# One gigabyte for eight electrons

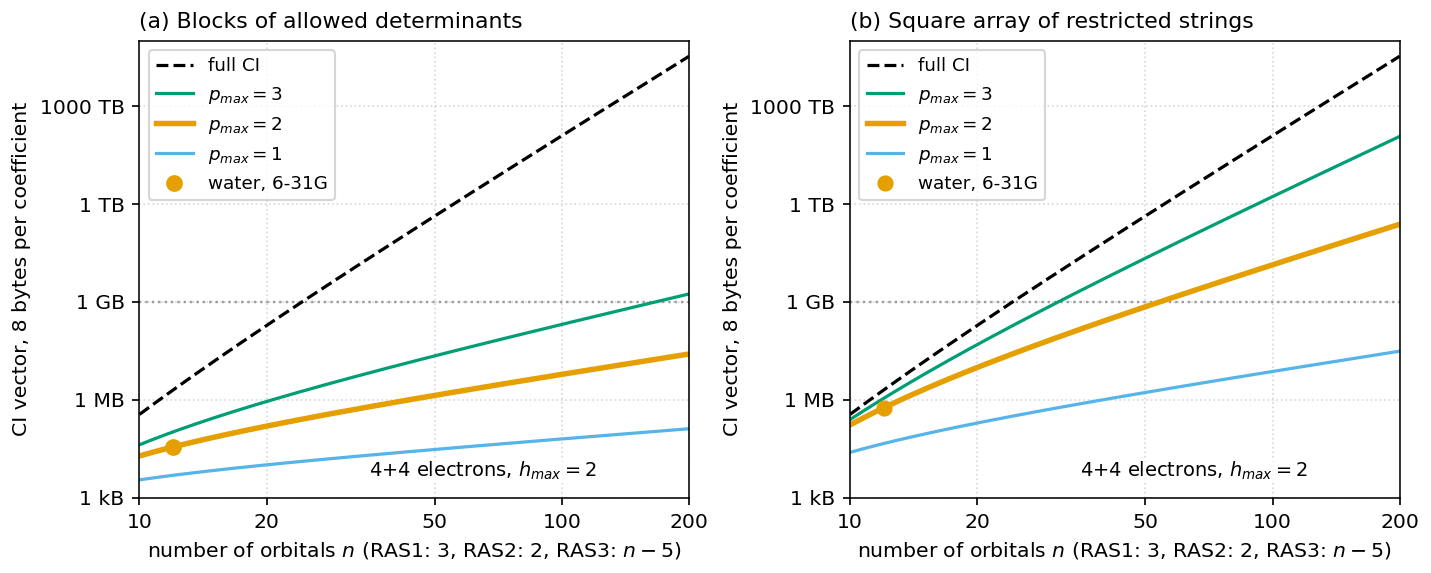

**Examiner:** What do these curves count?

**Student:** Memory for a wavefunction. Configuration interaction, CI, writes it as a weighted sum of arrangements of electrons in orbitals, and each weight takes 8 bytes. Here four spin-up and four spin-down electrons share $n$ orbitals. Full CI, the dashed line, keeps every arrangement.

**Examiner:** And the coloured curves?

**Student:** They keep fewer. The three lowest orbitals, RAS1, may miss at most two electrons. The $n-5$ highest, RAS3, may hold at most $p_{max}$. Panel (a) stores just the allowed arrangements, in blocks. Panel (b) uses a square table, with spin-up patterns as rows and spin-down patterns as columns.

## Reading the steepness

**Examiner:** How should the orange curve in (b) grow when $n$ is large?

**Student:** Orange means $p_{max}=2$. Two electrons can be placed among roughly $n$ orbitals in a number of ways that grows as $n^2$. Doubling $n$ should cost a factor of 4.

**Examiner:** Test that between 100 and 200 orbitals.

**Student:** At 100 the curve is a little above 10 GB, and at 200 it is somewhat above 200 GB. That's a factor of nearly 20, much closer to $2^4=16$ than to 4. So it behaves as if four electrons were up there.

**Examiner:** Where do four come from?

**Student:** From the table. A row may have two electrons in RAS3, and so may a column. Where they meet, there are four. But the limit was meant for both spins together, so the table is storing forbidden arrangements.

**Examiner:** Does your $n^2$ describe anything here?

**Student:** Orange in (a). It goes from about 6 MB to about 25 MB over the same doubling, which is close to a factor of 4.

**Examiner:** Now compare the right-hand end of that curve with the light blue one in (b).

**Student:** They end at almost the same height. That makes sense: one electron per spin in RAS3 also makes two in total, so both grow as $n^2$. But they don't buy the same thing. The light blue table has no arrangement with two electrons of the same spin in RAS3. It spends room on arrangements with three or four electrons missing from RAS1 instead.

## Choosing the setting

**Examiner:** You have eight electrons, 100 orbitals, and 1 GB for one vector. Choose the storage and $p_{max}$.

**Student:** I go up from 100 to the grey dotted line at 1 GB. In (b), only one coloured curve passes below it. In (a), all three do. I take the blocks, with the $p_{max}$ of the highest curve.

**Examiner:** Why the highest?

**Student:** Its set of arrangements contains those of the other two. Adding arrangements can lower the calculated ground-state energy or leave it unchanged, but it can't take it below the full CI value for the same orbitals. So the result gets no worse. How much it improves, I can't tell from a memory curve.

**Examiner:** A colleague copies your setting for 200 orbitals.

**Student:** At 100 orbitals, my curve reads about 0.2 GB. With up to three electrons in RAS3 it grows as $n^3$, so doubling $n$ costs a factor of 8:

$$0.2\ \text{GB}\times 8 = 1.6\ \text{GB}.$$

That's too much, and the teal curve does cross the dotted line before the right edge.

**Examiner:** What do you advise?

**Student:** If 2 GB can be found for the vector, keep the setting. If not, go down to orange, still in blocks. At 25 MB per vector, 1 GB holds forty of them, which helps because the usual methods for finding the lowest energy keep several vectors at once.

**Examiner:** And for water with the 12 orbitals marked by the dots?

**Student:** Both dots lie below 1 MB. There, memory doesn't decide between the two layouts.